QUESTION

A straight cylindrical pore of diameter d = 2R and length L joins two gas reservoirs. Its transmission probability W is the probability that a molecule entering at one mouth leaves at the other.

(a) Derive the long-tube limit of W.
(b) Derive the slope of W against L for a short tube.
(c) Add a mouth resistance and a wall resistance to obtain a formula for W, and compare it with (a) and (b).
(d) Evaluate the formula for trimethylaluminium, Al(CH₃)₃, in an anodic alumina pore 80 nm wide and 10 µm long.

PREMISES AND CONVENTIONS

P1. The pore is a circular cylinder, open at both ends, with A = πR². The coordinate z runs along the axis from 0 at the left mouth to L at the right mouth.

P2. Molecules do not collide with each other inside the pore.

P3. Each reservoir holds a gas at rest in thermal equilibrium. Molecules enter a mouth uniformly over its area, at a rate J per unit area, with directions following the cosine law: the fraction in a solid angle dΩ at angle θ to the mouth normal is (cos θ/π) dΩ.

P4. A molecule that strikes the wall leaves from the same point, without memory of its arrival, in a direction that follows the cosine law about the wall normal. There is no net uptake by the wall. Gas and wall have one temperature, and the flow is steady.

By P2 and P4 the molecules move independently. The pore is its own mirror image, so W is the same from both ends. With entrance fluxes J₁ on the left and J₂ on the right, the net flow is therefore

I = W A (J₁ − J₂).     (1)

SOLUTION TO (a): THE LONG TUBE

Step 1. Follow the landings.

Imagine the cylinder prolonged beyond both mouths. When a molecule leaves the pore, extend its last straight flight until it meets this imagined wall. Every flight then ends at a landing coordinate z. A molecule's record stops at its first landing outside the interval from 0 to L: a final landing beyond L means transmission, and one below 0 means return.

Step 2. Mean depth of the first landing.

Let m be the mean first-landing depth of entering molecules. From a point of the mouth, let ρ be the distance to the wall, measured within the cross-section, in the azimuthal direction φ. A flight at angle θ to the axis advances by ρ cot θ before it lands. Averaging over the mouth and over the cosine law, with dΩ = sin θ dθ dφ, gives

m = [1/(π²R²)] ∫dA ∫dφ ρ × ∫ cos²θ dθ,     θ from 0 to π/2.

The θ integral is π/4. For the other integral, fix φ and cut the disc into chords parallel to that direction. A chord at offset s from the centre has length ℓ = 2√(R² − s²), and integrating ρ along it gives ℓ²/2 = 2(R² − s²). Integrating s from −R to R gives 8R³/3, and the 2π range of φ gives

∫dA ∫dφ ρ = 16πR³/3.

Hence

m = [1/(π²R²)] (16πR³/3)(π/4) = 4R/3 = 2d/3.     (2)

Step 3. A bound on long flights.

Let Q(b) be the probability that the first landing is deeper than b. Such a molecule crosses the disc at depth b. The probability of passing from one area element to another at distance s is cos θ cos θ′ dA′/(π s²). Here s ≥ b and both cosines are at most 1, so

Q(b) ≤ A/(πb²) = R²/b².     (3)

The same estimate holds for emission from a wall point: the probability of an axial step longer than b in a given direction is at most R²/b². The mean absolute step is therefore finite.

Step 4. The mean landing coordinate is conserved.

Emission from a wall point is symmetric between +z and −z, so the mean axial step is zero. At each landing inside the pore there is a fixed positive probability c that the next step exceeds L in length and ends the record. The probability of more than n further landings is thus at most (1 − c)ⁿ. The sum of the mean absolute steps converges, and the zero means may be added term by term. The mean final coordinate therefore equals the mean first-landing coordinate m.

For molecules entering on the left, let B be the mean overshoot beyond L, counted as zero for returned molecules. Let B′ be the mean overshoot below 0, counted as zero for transmitted molecules. Then

W L + B − B′ = m.     (4)

Step 5. Equilibrium supplies B′.

Let both reservoirs supply the same flux J. A state in which every line of flight carries the same intensity J/π satisfies the balance at the wall and at both mouths. It is the steady state, because all molecules come from the mouths and leave after a finite mean number of landings. The outflow at the left mouth is then the mirror image of the inflow, with the same rate and the same distribution of directions. Its mean overshoot is m.

This outflow consists of returned molecules from the left reservoir and transmitted molecules from the right reservoir. By mirror symmetry they contribute B′ and B per entering molecule, so

B′ + B = m.     (5)

Inserting B′ = m − B into (4) gives

W L = 2m − 2B = 4d/3 − 2B.     (6)

Step 6. The overshoot term vanishes in the limit.

Write W∞ = 4d/(3L). Since B ≥ 0, equation (6) gives W ≤ W∞.

The transmitted molecules are part of the equilibrium outflow. The probability of transmission with overshoot greater than b is therefore at most W and also at most Q(b). Using W up to b = R/√W, and (3) beyond it,

B ≤ W (R/√W) + ∫ (R²/b²) db = R√W + R√W = 2R√W = d√W,

where the integral runs from R/√W to infinity. With W ≤ W∞ on the right-hand side, equation (6) yields

W∞ [1 − (3/2)√W∞] ≤ W ≤ W∞.     (7)

As L/d grows without bound, W∞ tends to zero and the bracket tends to 1. Therefore

W → 4d/(3L)     for L/d → ∞.     (8)

This is the Knudsen limit for a long circular tube.

SOLUTION TO (b): THE SHORT TUBE

Step 7. Fraction that strikes the wall.

Use the equilibrium state of Step 5 again. The wall has area 2πRL and receives the flux J. Let r be the fraction of wall-emitted molecules whose next landing is again on the real wall. The flow reaching the wall directly from the two mouths is 2πRL J(1 − r), and half of it comes from each mouth. Dividing πRL J(1 − r) by the inflow πR²J gives the fraction of entering molecules that strike the wall:

S = (L/R)(1 − r).     (9)

A second wall landing requires an axial step shorter than L. As L → 0, the directions that permit this shrink to the plane perpendicular to the axis, which has zero solid angle. Thus r → 0 and S = L/R + o(L), where o(L) denotes a term that vanishes faster than L.

Step 8. Fate of the molecules that strike.

After its first strike a molecule leaves on its next flight with a probability tending to 1. By the symmetry of emission, the probabilities of leaving right and left both tend to 1/2. Molecules that miss the wall are all transmitted. Hence

W = (1 − S) + S/2 + o(L) = 1 − L/(2R) + o(L) = 1 − L/d + o(L).     (10)

The initial slope is −1/d, and the aperture limit is W = 1 at L = 0.

SOLUTION TO (c): ADDING THE RESISTANCES

Step 9. Definition of resistance.

Define the flow resistance as the difference of entrance fluxes divided by the flow. By (1),

Z = (J₁ − J₂)/I = 1/(A W).     (11)

The aperture limit W = 1 gives the mouth resistance Z_mouth = 1/A. The long-tube limit (8) gives the wall resistance Z_wall = 3L/(4dA).

Step 10. The closure premise.

P5. The pore acts as an aperture followed by a wall section with resistance Z_wall at every length. The gas between them is described by a single flux Jₘ.

P5 is an added model premise and does not follow from P1 to P4. The mouth term is counted once for the whole pore, because the total resistance at L = 0 must be 1/A.

In steady flow the same I passes through both elements:

J₁ − Jₘ = I/A,
Jₘ − J₂ = I × 3L/(4dA).

Adding the two lines eliminates Jₘ:

J₁ − J₂ = (I/A)[1 + 3L/(4d)].

Comparison with (11) gives the required formula:

W_add = 1/[1 + 3L/(4d)] = 4d/(4d + 3L).     (12)

Step 11. Comparison with the two limits.

Long tube: L W_add = 4dL/(4d + 3L) tends to 4d/3, in agreement with (8).

Short tube: expansion of (12) about L = 0 gives

W_add = 1 − 3L/(4d) + o(L).     (13)

The value at L = 0 is correct, but the slope is −3/(4d) instead of −1/d. Subtracting (10) from (13),

W_add − W = L/(4d) + o(L),

so the formula overestimates the transmission of a sufficiently short tube.

The reason can be read from 1/W. By (10) it starts as 1 + L/d, whereas by (8) the ratio (1/W)/L tends to 3/(4d) for a long tube. A sum of a constant and a term proportional to L has one slope and cannot match both. Equation (12) takes the long-tube slope.

The curve of W_add bends away from the aperture limit W = 1 and merges with the long-tube limit 4d/(3L) as the pore lengthens. The two limits cross at L/d = 4/3, where the mouth and wall resistances are equal and W_add = 1/2. Both axes are logarithmic, and W_add depends on the pore dimensions only through the plotted ratio L/d.

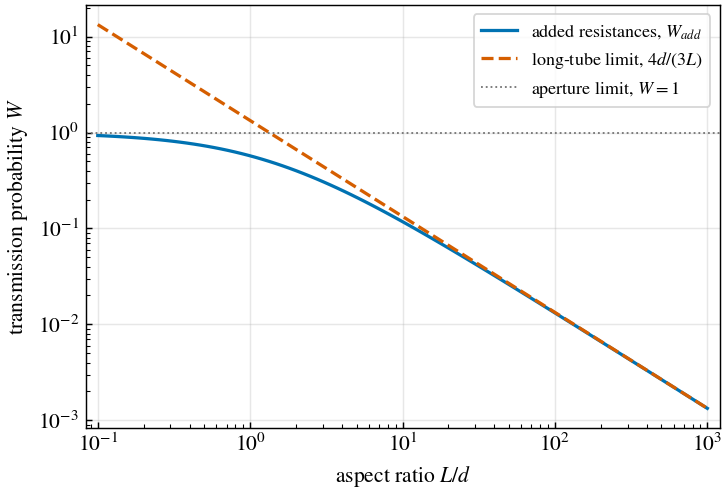

SOLUTION TO (d): TRIMETHYLALUMINIUM IN AN ALUMINA PORE

Step 12. Conditions of the model.

The pore is modelled as a straight cylinder open at both ends. Its wall is taken to be saturated, so that arriving molecules are re-emitted unchanged as P4 requires. The vapour is treated as monomers of mass 72.09 amu. The left reservoir holds pure vapour at p = 10 Pa and T = 450 K, and the right reservoir is empty, so J₂ = 0.

For an assumed collision diameter σ = 0.6 nm, the kinetic mean free path in the reservoir is

λ = k_B T/(√2 π σ² p) = 388 µm.

This exceeds the pore length, and P2 is adopted on that basis.

Step 13. Transmission probability.

The aspect ratio is L/d = 125, and the wall term is 3L/(4d) = 93.75. Equation (12) gives

W_add = 1/(1 + 93.75) = 0.01055.

On average one molecule is transmitted for every 94.8 that enter. The wall supplies 98.9 percent of the total resistance in (12), and the mouth supplies the rest.

Step 14. Check against the bounds.

Equation (7), which does not use the closure premise P5, places W between 0.009014 and 0.01067. The value from (12) lies within this interval. Relative to the W that follows from P1 to P4, it is therefore at most 17.1 percent too high or 1.06 percent too low.

Step 15. Flow through one pore.

For an ideal gas of molecular mass M, the entrance flux is

J₁ = p/√(2πM k_B T) = 1.46 × 10²³ m⁻² s⁻¹.

With A = πd²/4, equation (1) gives

I = W_add A J₁ = 7.76 × 10⁶ molecules per second.

RESULT: W_add = 1/[1 + 3L/(4d)] = 0.0106 for this pore.